# Does Majorana's binomial formula survive the quadratic Zeeman effect?

A beam of caesium atoms in $F=4$, $m=-4$ crosses a region where the magnetic field reverses. Majorana's formula gives the final populations of a spin $j$ as

$$P(-j\to m)=\binom{2j}{j+m}p^{j+m}(1-p)^{j-m},$$

where $p$ is the flip probability of a spin 1/2 with the same precession vector $\mathbf b(t)$. The derivation assumes $H=\mathbf b(t)\cdot\mathbf J$. Where is this linearity used, what is the first correction for a hyperfine level, and how large is it?

## Answer

I measure angular momenta in units of $\hbar$, divide Hamiltonians by $\hbar$, and take $m$ along the local field. Write $N=2j$, $n=j+m$, and $P_n$ for the binomial above.

### Where linearity enters

Represent spin $j$ by the symmetric states of $N$ spinors, with $\mathbf J=\frac12\sum_k\boldsymbol\sigma^{(k)}$. Then $\mathbf b\cdot\mathbf J$ is a sum of identical one-spinor terms, so the propagator factorises as $U_0=U^{\otimes N}$. Each spinor is a point on the sphere, and all $N$ points undergo the same rotation.

If $U|{\downarrow}\rangle=\alpha|{\uparrow}\rangle+\beta|{\downarrow}\rangle$, the state $|{-j}\rangle=|{\downarrow}\rangle^{\otimes N}$ acquires amplitudes $\binom Nn^{1/2}\alpha^n\beta^{N-n}$. Their squared moduli are $P_n$, with $p=|\alpha|^2$. A term proportional to

$$J_z^2=\frac N4+\frac12\sum_{k<l}\sigma_z^{(k)}\sigma_z^{(l)}$$

couples the spinors in pairs and breaks this argument.

### The quadratic term

Take a model atom of the caesium type, with electron spin $s=1/2$, nuclear spin $I=7/2$ and hyperfine interval $\omega$. Assume that the field couples to the electron alone:

$$H=\frac\omega4\,\mathbf I\cdot\mathbf s+8\,\mathbf b\cdot\mathbf s,\qquad \mathbf b=\frac{g\mu_B\mathbf B}{8\hbar}.$$

Within $F=4$, the projection theorem gives $\mathbf s\to\mathbf J/8$, where $\mathbf J$ is the total spin and $j=4$. This yields $\mathbf b\cdot\mathbf J$. For a field along $z$, $s_z$ also connects $|4,m\rangle$ to $|3,m\rangle$. Since $s_z^2=1/4$, the squared matrix element is $1/4-m^2/64$, and the second-order shift is $b^2(16-m^2)/\omega$.

Let the atom move along $y$ at constant speed $v$. Let the field keep its magnitude and turn uniformly from $+z$ to $-z$ over a length $L$:

$$\mathbf b=b(\sin\Omega t,\,0,\,\cos\Omega t),\qquad 0\le t\le T=L/v,\qquad \Omega=\pi/T.$$

Passing to the frame that turns with the field adds $-\Omega(I_y+s_y)$, which conserves $F$. For $b,\Omega\ll\omega$, dropping a constant,

$$H'=bJ_z-\Omega J_y-qJ_z^2,\qquad q=b^2/\omega.$$

Define $\Lambda=\sqrt{b^2+\Omega^2}$, $\sin\chi=\Omega/\Lambda$, $\cos\chi=b/\Lambda$ and $\phi=\Lambda T$. At $q=0$,

$$\alpha=\sin\chi\sin\frac{\Lambda t}2,\qquad \beta=\cos\frac{\Lambda t}2+i\cos\chi\sin\frac{\Lambda t}2,$$

so at the exit $p=\sin^2\chi\,\sin^2(\phi/2)$.

### First correction

Assume $qj^2T\ll1$ and $0<p<1$. To first order the propagator is $U_0(T)\left[1+iq\int_0^T J_z(t)^2dt\right]$, where

$$J_z(t)=U_0^\dagger J_zU_0=u_zJ_z+\tfrac12(uJ_++u^*J_-),$$

with $u=2\alpha\beta$ and $u_z=1-2\alpha^2$. On the initial state,

$$J_z(t)^2|{-j}\rangle=\left[r-\frac{N-1}2u_zu\,J_++\frac{u^2}4J_+^2\right]|{-j}\rangle.$$

The number $r$ is real, so it changes the phase and leaves the populations alone.

For the other two terms, use $e^{zJ_+}|{-j}\rangle=(|{\downarrow}\rangle+z|{\uparrow}\rangle)^{\otimes N}$ and $U|{\uparrow}\rangle=\beta^*|{\uparrow}\rangle-\alpha|{\downarrow}\rangle$. Inserting $e^{zJ_+}$ multiplies the $n$th final amplitude by

$$[1+(1-p)\zeta]^n(1-p\zeta)^{N-n},\qquad \zeta=2z/u(T).$$

Expanding in $z$ shows that $J_+$ and $J_+^2$ supply the factors $2k_1/u(T)$ and $4k_2/u(T)^2$, where

$$k_1=n-Np,\qquad k_2=k_1^2-n(1-p)^2-(N-n)p^2.$$

Therefore

$$\frac{\delta P_n}{P_n}=2q\,[(N-1)k_1X_1-k_2X_2],$$

$$X_1=\operatorname{Im}\int_0^T\frac{u_zu}{u(T)}\,dt,\qquad X_2=\operatorname{Im}\int_0^T\frac{u^2}{u(T)^2}\,dt.$$

Substituting $u=\sin\chi\,[\sin\Lambda t+i\cos\chi\,(1-\cos\Lambda t)]$ and $u_z=\cos^2\chi+\sin^2\chi\cos\Lambda t$ and integrating gives

$$X_1=(1-p)X_2=\frac{G\sin^2\chi\cos\chi}{4\Lambda p(1-p)},$$

$$G=\left(\cos^2\chi-\tfrac12\sin^2\chi\right)\phi\sin\phi-2\cos^2\chi\,(1-\cos\phi)+\tfrac12\sin^2\chi\sin^2\phi.$$

The identity $(N-1)(1-p)k_1-k_2=(N-n)[n-(N-1)p]$ then gives

$$\boxed{\frac{\delta P_n}{P_n}=\eta\,\frac{(N-n)[n-(N-1)p]}{p(1-p)^2},\qquad \eta=\frac{b}{2\omega}\,G\sin^2\chi\cos^2\chi.}$$

The weights $(N-n)P_n/[N(1-p)]$ form a binomial distribution for $N-1$ trials, with mean $(N-1)p$ and variance $(N-1)p(1-p)$. Hence the corrections sum to zero, and

$$\delta\langle m\rangle=N(N-1)\,\eta.$$

For $\eta\ne0$ the mean moves at first order while the complete-flip probability $P_N=p^N$ stays fixed, so no readjusted $p$ reproduces the populations. Since $N$ coincident points give a binomial distribution, the initially coincident Majorana points have separated.

### Size for the beam

Assume the round model values $g$ = 2 and $\omega/2\pi$ = 9 GHz. Take $v$ = 200 m/s, $L$ = 2 mm and $B$ = 0.015 mT.

Then $b/\Omega$ = 1.05 and $p$ = 0.275. The expansion parameters are $b/\omega$ = 5.83 × 10⁻⁶ and $qj^2T$ = 3.08 × 10⁻⁴. With $G$ = −2.27 and $\eta$ = −1.65 × 10⁻⁶, the model gives:

| $m$ | $P_n$ | $\delta P_n/P_n$ |
|---|---|---|
| −4 | 0.0761 | 1.76 × 10⁻⁴ |
| −3 | 0.231 | 7.40 × 10⁻⁵ |
| −2 | 0.307 | −5.02 × 10⁻⁶ |
| −1 | 0.234 | −6.13 × 10⁻⁵ |
| 0 | 0.111 | −9.47 × 10⁻⁵ |
| 1 | 0.0337 | −1.05 × 10⁻⁴ |
| 2 | 0.00639 | −9.30 × 10⁻⁵ |
| 3 | 6.94 × 10⁻⁴ | −5.79 × 10⁻⁵ |
| 4 | 3.29 × 10⁻⁵ | 0 |

The mean $\langle m\rangle$ = −1.80 shifts by −9.24 × 10⁻⁵. Propagating all 16 hyperfine states of the model without expanding in $1/\omega$ gives a shift of −9.24 × 10⁻⁵.

The largest relative correction is in $m=-4$, and it is below one part in a thousand. At fixed $b/\Omega$, both $p$ and $G$ are fixed, so the correction scales as $v/(L\omega)$: a reversal ten times shorter in a field ten times stronger has the same binomial and ten times the correction.

The shift of the mean oscillates in sign, and does not die away, when the field alone is raised. The curve shows $\delta\langle m\rangle=N(N-1)\eta$ against $B$ at fixed $v$ = 200 m/s and $L$ = 2 mm. For $b\gg\Omega$ the leading term of $G$ is $\phi\sin\phi$, so the amplitude tends to $N(N-1)\pi^2/(2\omega T)$ = 4.89 × 10⁻⁴, although the maxima of $p$ fall as $1/B^2$.

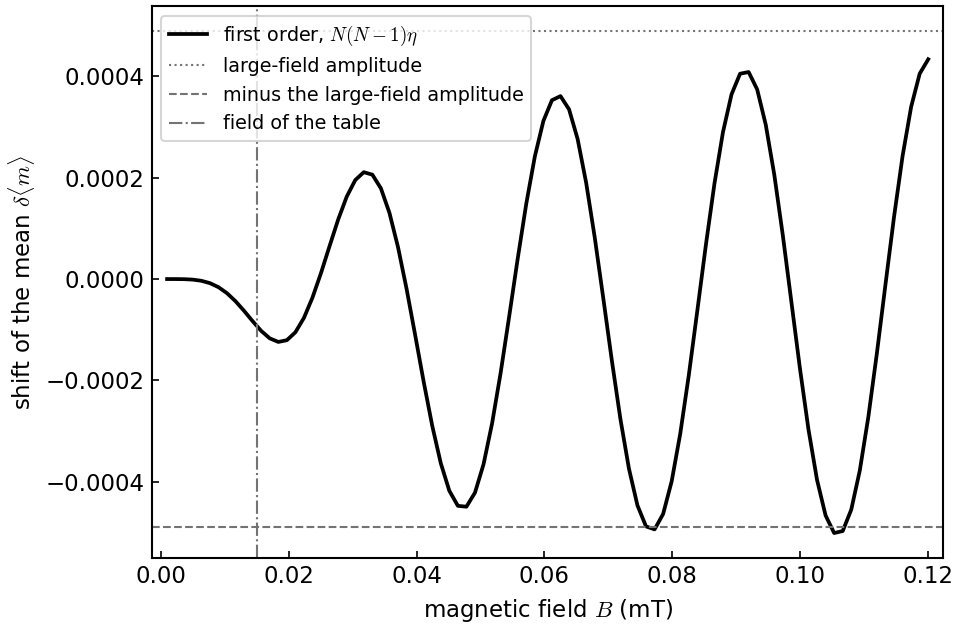

